# Slope parameter of a layer of interface bonds

## Question (twenty marks)

A metal lies on a Se-passivated Si$(0\,0\,1)$ surface. The contact is modelled by $N$ identical bonds per unit area, which join the semiconductor side to the metal. Each bond can pass a fractional number of electrons to the metal. The displaced charge forms two parallel sheets a distance $d$ apart, with permittivity $\varepsilon$ between them.

Each bond has an effective hardness $U$, which contains every quadratic energy of charge transfer except that of the mean planar field. Show that the slope parameter of the electron barrier is

$$S\equiv\frac{d\phi_B}{d\phi_M}=\frac{1}{1+\dfrac{e^2Nd}{\varepsilon U}} .$$

(a) Derive the result by minimising an energy. (6 marks)

(b) Derive it again from level alignment and Coulomb's law. (6 marks)

(c) Show that $0<S<1$, and find the density of interface states at distance $d$ that gives the same slope. (4 marks)

(d) Evaluate the result for a model contact. (4 marks)

## Conventions and common premises

The elementary charge $e$ is positive, and an electron has charge $-e$. 

- $\phi_M$ is the work function of the metal, and $\chi$ is the electron affinity of the passivated surface with neutral bonds.
- $\phi_B$ is the depth of the Fermi level below the conduction band edge at the interface.
- $\phi_0$ is the value of $\phi_B$ at which the bonds are neutral.
- $n$ is the number of electrons that one bond has passed to the metal. A negative $n$ means transfer from the metal to the bond.
- $U$ is defined by a transfer energy $\tfrac12Un^2$ per bond, so the second derivative of this energy is $U$.

With neutral bonds the vacuum levels of the two sides align, so the barrier would be $\phi_M-\chi$. The metal is an electron reservoir. The charge on the bonds is balanced by the charge on the metal surface, and the space charge in the silicon is set to zero. The quantities $N$, $d$ and $\varepsilon$ are positive. They, together with $U$, $\chi$ and $\phi_0$, stay fixed when the metal is changed. Energies of transfer are free energies at the temperature of the contact.

Two abbreviations are used:

$$K=\frac{e^2Nd}{\varepsilon},\qquad X=\phi_M-\chi-\phi_0 .$$

Both are energies. $X$ is the energy gained per electron for an infinitesimal transfer from neutral bonds to the metal: removal to the vacuum level costs $\chi+\phi_0$ per electron, and entry into the metal returns $\phi_M$.

## (a) First derivation: minimum of the energy

**Energy of the planar field.** Take an area $A$ with $m=NA$ bonds, and let bond $i$ pass $n_i$ electrons to the metal. The mean sheet charge on the semiconductor side is

$$\sigma=\frac{e}{A}\sum_i n_i=\frac{eN}{m}\sum_i n_i ,$$

and the metal carries $-\sigma$. The field between the sheets has magnitude $\sigma/\varepsilon$. Its energy is

$$W_F=A\int_0^d\frac{\varepsilon}{2}\left(\frac{\sigma}{\varepsilon}\right)^2dz=\frac{A\sigma^2d}{2\varepsilon}=\tfrac12\,\frac Km\left(\sum_i n_i\right)^2 .$$

**Total energy.** Adding the gain $X$ per electron and the hardness of each bond gives

$$W=\sum_i\left(\tfrac12Un_i^2-Xn_i\right)+\tfrac12\,\frac Km\left(\sum_i n_i\right)^2 .$$

The planar field appears once, in the last term, because $U$ excludes it.

**Stationary point.** Setting $\partial W/\partial n_i=0$ gives

$$Un_i+\frac Km\sum_jn_j=X\qquad\text{for each } i .$$

The sum is the same for every bond. For $U\neq0$ all $n_i$ are therefore equal to one value $n$, and

$$n=\frac{X}{U+K} .$$

**Stability.** The matrix of second derivatives has the elements $U\delta_{ij}+K/m$. A uniform change of the $n_i$ has eigenvalue $U+K$. Each of the $m-1$ independent changes with $\sum_i\delta n_i=0$ has eigenvalue $U$. For more than one bond and $K>0$, the stationary point is a strict minimum if and only if $U>0$.

**Barrier.** For a further infinitesimal transfer, the planar field adds to the cost per electron the amount

$$\frac{\partial W_F}{\partial n_i}=\frac Km\sum_jn_j=Kn .$$

The Fermi level of the metal is thus raised by $Kn$ relative to the bands of the semiconductor, compared with the state of neutral bonds. The barrier falls by the same amount:

$$\phi_B=\phi_M-\chi-Kn=\phi_M-\chi-\frac{K}{U+K}\left(\phi_M-\chi-\phi_0\right).$$

Differentiation with respect to $\phi_M$ gives

$$S=1-\frac{K}{U+K}=\frac{U}{U+K}=\frac{1}{1+\dfrac{e^2Nd}{\varepsilon U}} .$$

## (b) Second derivation: level alignment and Coulomb's law

This route uses no field energy and no minimisation over the bonds. It finds the charge that a given barrier demands, then the barrier that a given charge produces, and makes the two agree.

**Charge demanded by the barrier.** Let every bond lose $n$ electrons. By the definition of $U$, its electron level sinks by $Un$ relative to the conduction band edge, from depth $\phi_0$ to depth $\phi_0+Un$. The mean planar potential shifts this level and the band edge together, since both belong to the semiconductor side, so it leaves the depth unchanged. In equilibrium the level coincides with the Fermi level:

$$\phi_0+Un=\phi_B\quad\Rightarrow\quad n=\frac{\phi_B-\phi_0}{U} .$$

The semiconductor side then carries the sheet charge

$$\sigma=eNn=\frac{eN}{U}\left(\phi_B-\phi_0\right).$$

**Potential step produced by the charge.** Represent the sheets by two coaxial discs of radius $R$ with charge densities $+\sigma$ (semiconductor side) and $-\sigma$ (metal), in a medium of permittivity $\varepsilon$. A ring of radius $r$ and width $dr$ on the positive disc carries the charge $2\pi r\sigma\,dr$. Summing the rings of both discs gives the potential at the centre of the positive disc:

$$V_+=\frac{\sigma}{2\varepsilon}\int_0^R\left(1-\frac{r}{\sqrt{r^2+d^2}}\right)dr=\frac{\sigma}{2\varepsilon}\left(R+d-\sqrt{R^2+d^2}\right).$$

Exchanging the signs of the charges gives $V_-=-V_+$ at the centre of the negative disc. For wide sheets the step is

$$V_+-V_-=\lim_{R\to\infty}\frac{\sigma}{\varepsilon}\left(R+d-\sqrt{R^2+d^2}\right)=\frac{\sigma d}{\varepsilon} .$$

A positive $\sigma$ raises the potential on the semiconductor side and lowers the energy of electrons there by $e\sigma d/\varepsilon$. The conduction band edge moves towards the Fermi level:

$$\phi_B=\phi_M-\chi-\frac{e\sigma d}{\varepsilon} .$$

**Self-consistency.** Inserting the charge gives

$$\phi_B=\phi_M-\chi-\frac{e^2Nd}{\varepsilon U}\left(\phi_B-\phi_0\right).$$

The barrier stands on both sides. Differentiating with respect to $\phi_M$ gives

$$S=1-\frac{e^2Nd}{\varepsilon U}\,S\quad\Rightarrow\quad S=\frac{1}{1+\dfrac{e^2Nd}{\varepsilon U}} .$$

Solving for the barrier itself gives the form used in part (d):

$$\phi_B=S\left(\phi_M-\chi\right)+(1-S)\,\phi_0 .$$

## (c) Bounds and equivalent density of interface states

**Bounds.** With $U>0$ the ratio $K/U$ is positive, so the denominator $1+K/U$ exceeds 1 and $0<S<1$. The slope tends to 1 as $K/U\to0$, where the barrier follows the work function. It tends to 0 as $K/U\to\infty$, where the barrier is pinned at $\phi_0$. The value $S=\tfrac12$ belongs to $K=U$, that is, to the bond density

$$N_{1/2}=\frac{\varepsilon U}{e^2d} .$$

**Interface states.** Replace the bonds by a continuum of states at distance $d$ from the metal sheet, with constant density $D$ per unit area and energy. Let $\epsilon$ be the depth of a state below the conduction band edge. For a Fermi level at depth $\phi$ the occupation is

$$f_\phi(\epsilon)=\frac{1}{1+\exp[(\phi-\epsilon)/k_BT]} .$$

The states are neutral for $\phi=\phi_0$. The number of electrons missing per unit area at barrier $\phi_B$ is

$$D\int_{-\infty}^{\infty}\left[f_{\phi_0}(\epsilon)-f_{\phi_B}(\epsilon)\right]d\epsilon=D\left(\phi_B-\phi_0\right),$$

since the two occupations are the same function displaced by $\phi_B-\phi_0$ and rise from 0 to 1. The sheet charge is $\sigma=eD(\phi_B-\phi_0)$. The potential step of part (b) then gives

$$S_D=\frac{1}{1+\dfrac{e^2Dd}{\varepsilon}} .$$

Comparison with the result for bonds shows that $S_D=S$ if and only if

$$D=\frac NU .$$

With the same $\phi_0$, the two sheet charges also agree at each barrier.

**Marking note: counting the planar field twice.** The hardness of a uniform transfer including the planar field is $U_t=U+K$. In terms of $U_t$ the slope is $S=1-K/U_t$. Inserting $U_t$ in place of $U$ in the formula to be proved gives

$$S'=\frac{1}{1+K/U_t}=\frac{U_t}{U_t+K} .$$

This is larger than $S$, because $S'-S=K^2/[U_t(U_t+K)]>0$. An answer with $S'$ has counted the planar field twice.

## (d) Model contact

The model takes an assumed bond density of 2 × 10¹⁴ $\mathrm{cm^{-2}}$, an assumed sheet distance of 0.2 nm, an assumed relative permittivity of 4 between the sheets and an assumed hardness of 2 eV. The planar energy and the slope are

- $K=$ 1.81 eV,
- $S=$ 0.525.

The density for $S=\tfrac12$ is 2.21 × 10¹⁴ $\mathrm{cm^{-2}}$. The model has fewer bonds than this, so its slope lies above one half. The equivalent density of interface states is $N/U=$ 1.00 × 10¹⁴ $\mathrm{(eV\,cm^2)^{-1}}$. Counting the planar field twice would give $S'=$ 0.678.

For the barriers take an assumed affinity $\chi$ of 4.0 eV, an assumed neutral depth $\phi_0$ of 0.7 eV and two model metals with the assumed work functions in the table. The contact is at 300 K, where the gap of silicon is $E_g=$ 1.12 eV (compiled value, Wing 2021). The hole barrier is $E_g-\phi_B$, so its slope is $-S$.

| Quantity | Metal A | Metal B |
|---|---|---|
| Work function $\phi_M$ (eV) | 4.3 | 5.0 |
| Barrier with neutral bonds $\phi_M-\chi$ (eV) | 0.300 | 1 |
| Electron barrier $\phi_B$ (eV) | 0.490 | 0.858 |
| Hole barrier $E_g-\phi_B$ (eV) | 0.630 | 0.262 |
| Electrons passed per bond $n$ | −0.105 | 0.0788 |

Metal A gives electrons to the bonds, which raises its electron barrier above $\phi_M-\chi$. Metal B takes electrons from the bonds, which lowers its barrier below $\phi_M-\chi$. Both Fermi levels lie in the gap. The slope and the barriers are results of the model, since they rest on assumed parameters.

The plot below shows the electron barrier against the work function for neutral bonds, for the model contact and for a higher bond density of 1 × 10¹⁵ $\mathrm{cm^{-2}}$, with $d$, $\varepsilon$, $U$, $\chi$ and $\phi_0$ held at the values above. All the lines cross at $\phi_M=\chi+\phi_0=$ 4.7 eV, where the bonds are neutral. A higher bond density turns the line about this point towards the pinned barrier $\phi_0$.

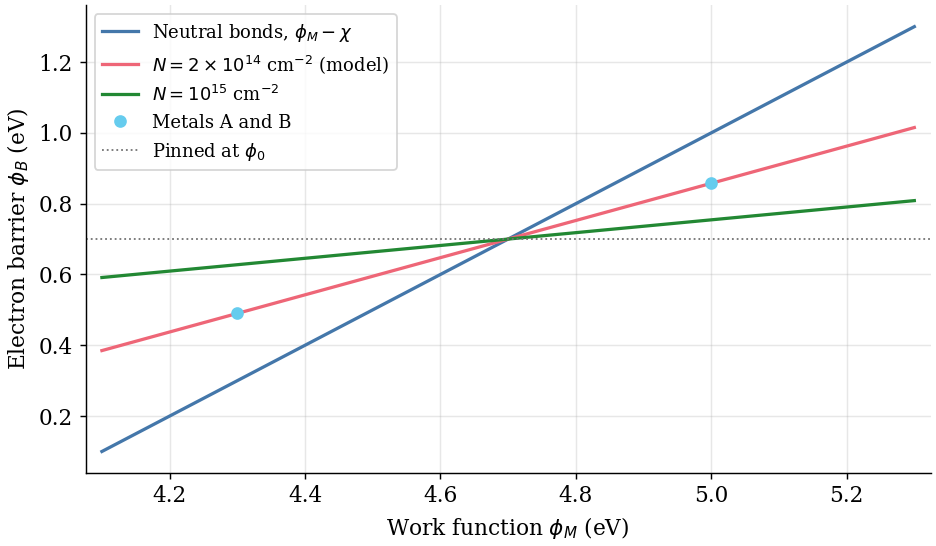

## What each route assumes

**Both routes** use the common premises: a metal that acts as a reservoir, aligned vacuum levels at zero transfer, no space charge in the silicon, and fixed values of $N$, $d$, $\varepsilon$, $U$, $\chi$ and $\phi_0$ for all the metals compared. Both take the transfer energy of a bond, apart from the planar field, as quadratic in $n$.

**The first route** assumes that equilibrium is the minimum of $W$, and that bonds influence one another through the mean sheet charge, with all remaining terms contained in the bond's own $\tfrac12Un_i^2$. It does not assume equal transfer on all bonds, but derives it. It also derives $U>0$ as the condition of stability.

**The second route** assumes equal transfer on all bonds, alignment of the bond level with the Fermi level, and Coulomb's law in a medium of uniform permittivity with sheets much wider than $d$. It takes $U>0$ as a premise. Its extension to interface states further assumes that $D$ is constant over the energies at which the two occupations differ.